\section*{Comments on the ringdown with linear and nonlinear damping}

\paragraph{The statement.} The tip displacement $x$ of one flexural mode of a cantilever obeys, per unit modal mass,
\begin{equation}
\ddot x+\gamma\dot x+\eta x^2\dot x+\omega_0^2x=0,\qquad \gamma>0,\ \eta>0. \label{eq:motion}
\end{equation}
Released at $t=0$ with amplitude $a_0$, it rings down as
\begin{equation}
a^2(t)=\frac{a_0^2\,e^{-\gamma t}}{1+N\left(1-e^{-\gamma t}\right)},\qquad N=\frac{\eta a_0^2}{4\gamma}, \label{eq:result}
\end{equation}
to leading order in $\varepsilon=(\gamma+\eta a_0^2)/\omega_0\ll1$. The comments below supply the steps from (\ref{eq:motion}) to (\ref{eq:result}) and then put the result to use.

\paragraph{On ``amplitude''.} A decaying signal needs a definition of $a$ that holds at every instant. Set $x=a\cos\theta$ and $\dot x=-\omega_0a\sin\theta$, so that $a^2=x^2+\dot x^2/\omega_0^2$. Differentiate this and eliminate $\ddot x$ with (\ref{eq:motion}):
\begin{equation}
\frac{d(a^2)}{dt}=-\frac{2}{\omega_0^2}(\gamma+\eta x^2)\dot x^2=-2a^2\sin^2\theta\,(\gamma+\eta a^2\cos^2\theta). \label{eq:exact}
\end{equation}
No approximation has entered so far. The same substitution gives the phase equation
\begin{equation}
\dot\theta=\omega_0-(\gamma+\eta a^2\cos^2\theta)\sin\theta\cos\theta. \label{eq:phase}
\end{equation}

\paragraph{On ``slowly varying''.} By (\ref{eq:exact}) and (\ref{eq:phase}), $a$ changes by a fraction of order $\varepsilon$ per cycle, while $\theta$ advances at the rate $\omega_0$ up to corrections of relative order $\varepsilon$. First-order averaging therefore holds $a$ fixed on the right of (\ref{eq:exact}) and averages over $\theta$. With $\langle\sin^2\theta\rangle=1/2$ and $\langle\sin^2\theta\cos^2\theta\rangle=1/8$,
\begin{equation}
\frac{d(a^2)}{dt}=-\gamma a^2-\frac{\eta}{4}a^4. \label{eq:averaged}
\end{equation}
The correction in (\ref{eq:phase}) averages to zero, so this damping does not shift the frequency at first order.

\paragraph{On the factor 4.} It is tempting to replace $x^2$ in the damping coefficient by its mean $a^2/2$. That would give $\eta a^4/2$ in (\ref{eq:averaged}), twice the correct term. The coefficient $\eta x^2$ is largest at the turning points, where the velocity vanishes, and zero at the centre, where the speed peaks. The mean of the product $\cos^2\theta\sin^2\theta$ is $1/8$, whereas the product of the means is $1/4$.

\paragraph{On the integration.} Equation (\ref{eq:averaged}) is nonlinear in $a^2$ but linear in $v=1/a^2$:
\begin{equation}
\dot v=\gamma v+\frac{\eta}{4},\qquad
v(t)=\left(\frac{1}{a_0^2}+\frac{\eta}{4\gamma}\right)e^{\gamma t}-\frac{\eta}{4\gamma}.
\end{equation}
The reciprocal of $v$, with numerator and denominator multiplied by $a_0^2e^{-\gamma t}$, is (\ref{eq:result}).

\paragraph{On reading $N$.} Equation (\ref{eq:averaged}) shows that $N$ is the ratio of nonlinear to linear loss at release. The slope of $\ln a^2$ starts at $-\gamma(1+N)$ and tends to $-\gamma$. The two slopes thus determine $\gamma$ and $N$ separately. Extended back to $t=0$, the exponential tail starts from $a_0/\sqrt{1+N}$, which is less than $2\sqrt{\gamma/\eta}$ for every $a_0$.

\paragraph{On $\gamma\to0$.} The quotient $N$ diverges, but $1-e^{-\gamma t}$ vanishes as $\gamma t$, and the product stays finite:
\begin{equation}
a^2(t)\to\frac{a_0^2}{1+\eta a_0^2t/4}.
\end{equation}
The exponential decay has become algebraic.

\paragraph{On the halving time.} Setting $a^2=a_0^2/4$ in (\ref{eq:result}) and solving for $t$ gives the time in which the amplitude halves. Separating (\ref{eq:averaged}) with $y=a^2/a_0^2$ gives the same time as an integral:
\begin{equation}
t_{\mathrm h}=\int_{1/4}^{1}\frac{dy}{y\,(\gamma+\gamma Ny)}=\frac1\gamma\ln\frac{4+N}{1+N}. \label{eq:half}
\end{equation}
The integral is suited to prediction: a change that multiplies the loss rate $\gamma+\gamma Ny$ by some factor at each $y$ divides that part of the time by the same factor.

\subsection*{A question of response}

A single-crystal diamond cantilever lies along [100]. Its model has an assumed frequency $\omega_0/2\pi$ of 1 MHz, an assumed $\gamma$ of 50 s$^{-1}$ and an assumed $\eta$ of 0.04 nm$^{-2}$\,s$^{-1}$. It is released at $a_0$ = 100 nm, so $N$ = 2. How does the halving time respond to each of these changes, made one at a time?
\begin{enumerate}
\item The release amplitude is doubled.
\item The linear damping $\gamma$ is halved.
\item The beam axis is turned to [110], with the same dimensions, $\gamma$, $\eta$ and stored energy at release.
\end{enumerate}

\paragraph{Reasoning first.} In each case the ratio of old to new loss rate is a quotient of two linear functions of $y$. It is monotonic, so its values at $y=1/4$ and $y=1$ bound the ratio of new to old halving time.

\emph{Change 1.} Doubling $a_0$ makes $N$ four times as large. The loss rate rises at every $y$, so the time shortens. The ratio $(1+Ny)/(1+4Ny)$ runs from $1/2$ to $1/3$, and the new time lies between these fractions of the old one.

\emph{Change 2.} The loss rate falls, so the time lengthens. It does not double, because the nonlinear part $\gamma Ny=\eta a_0^2y/4$ is untouched. The ratio $(1+Ny)/(1/2+Ny)$ runs from $3/2$ to $6/5$.

\emph{Change 3.} For a slender uniform beam the modal stiffness is proportional to Young's modulus $Y$ along the axis, and the stored energy is proportional to $Ya_0^2$. At fixed energy, $N\propto a_0^2\propto1/Y$. For a cubic crystal
\begin{equation}
Y_{100}=\frac{D}{C_{11}+C_{12}},\qquad
\frac1{Y_{110}}=\frac{C_{11}}{2D}+\frac1{4C_{44}},
\end{equation}
where $D=(C_{11}-C_{12})(C_{11}+2C_{12})$. The compiled values (Ioffe Institute, 300 K) $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa give $Y_{100}$ = 1053 GPa and $Y_{110}$ = 1165 GPa. The [110] beam is stiffer, starts at the smaller amplitude of 95.1 nm, and takes longer to halve it. With $\rho=Y_{110}/Y_{100}$, the ratio $(1+Ny)/(1+Ny/\rho)$ bounds the lengthening between factors of 1.033 and 1.068. The frequency rises too, but $\omega_0$ does not appear in (\ref{eq:half}).

\paragraph{Then the calculation.} Equation (\ref{eq:half}), with the changed $\gamma$ and $N$ inserted, gives:

\begin{center}
\begin{tabular}{lccc}
Case & $N$ & $t_{\mathrm h}$ (ms) & Ratio to original \\
\hline
Original & 2.00 & 13.86 & 1 \\
Amplitude doubled & 8.00 & 5.75 & 0.415 \\
Linear damping halved & 4.00 & 18.80 & 1.356 \\
Axis along $\langle110\rangle$ & 1.81 & 14.53 & 1.048 \\
\end{tabular}
\end{center}

All three ratios lie within their predicted bounds. The premise of slow variation can be checked on the case with the fastest initial loss, the doubled amplitude: to leading order, $a^2$ falls by 0.0450 \% in the first cycle.

\paragraph{On what the response reveals.} With $\eta=0$, the halving time would be $(\ln4)/\gamma$. Changes 1 and 3 would then leave it unchanged, and change 2 would double it. In this model, a halving time that depends on the release amplitude is therefore the signature of $\eta$.

The release amplitude $a_0$ is varied in the plot of $t_{\mathrm h}$ from (\ref{eq:half}), with $\eta$ held at 0.04 nm$^{-2}$\,s$^{-1}$ and $\gamma$ at 50 or 25 s$^{-1}$; horizontal lines mark $(\ln4)/\gamma$, the halving times for $\eta=0$. At small amplitudes each curve lies close to its line, and halving $\gamma$ nearly doubles the time. At large amplitudes both curves fall steeply and merge, because the nonlinear loss then dominates and $\gamma$ hardly matters.

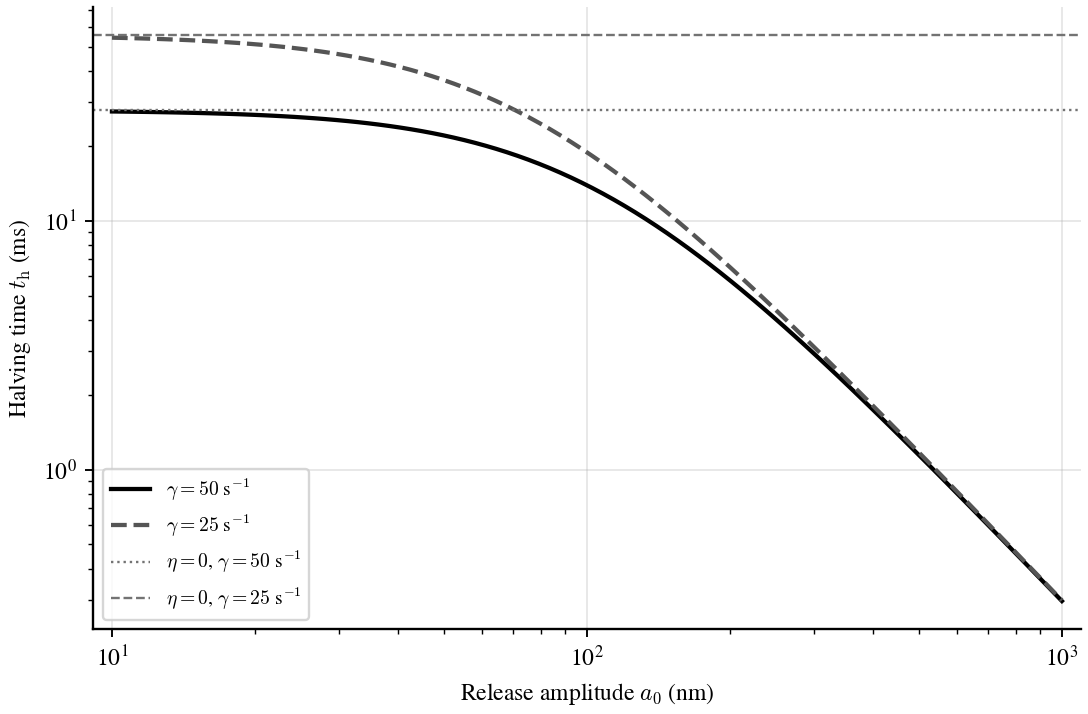

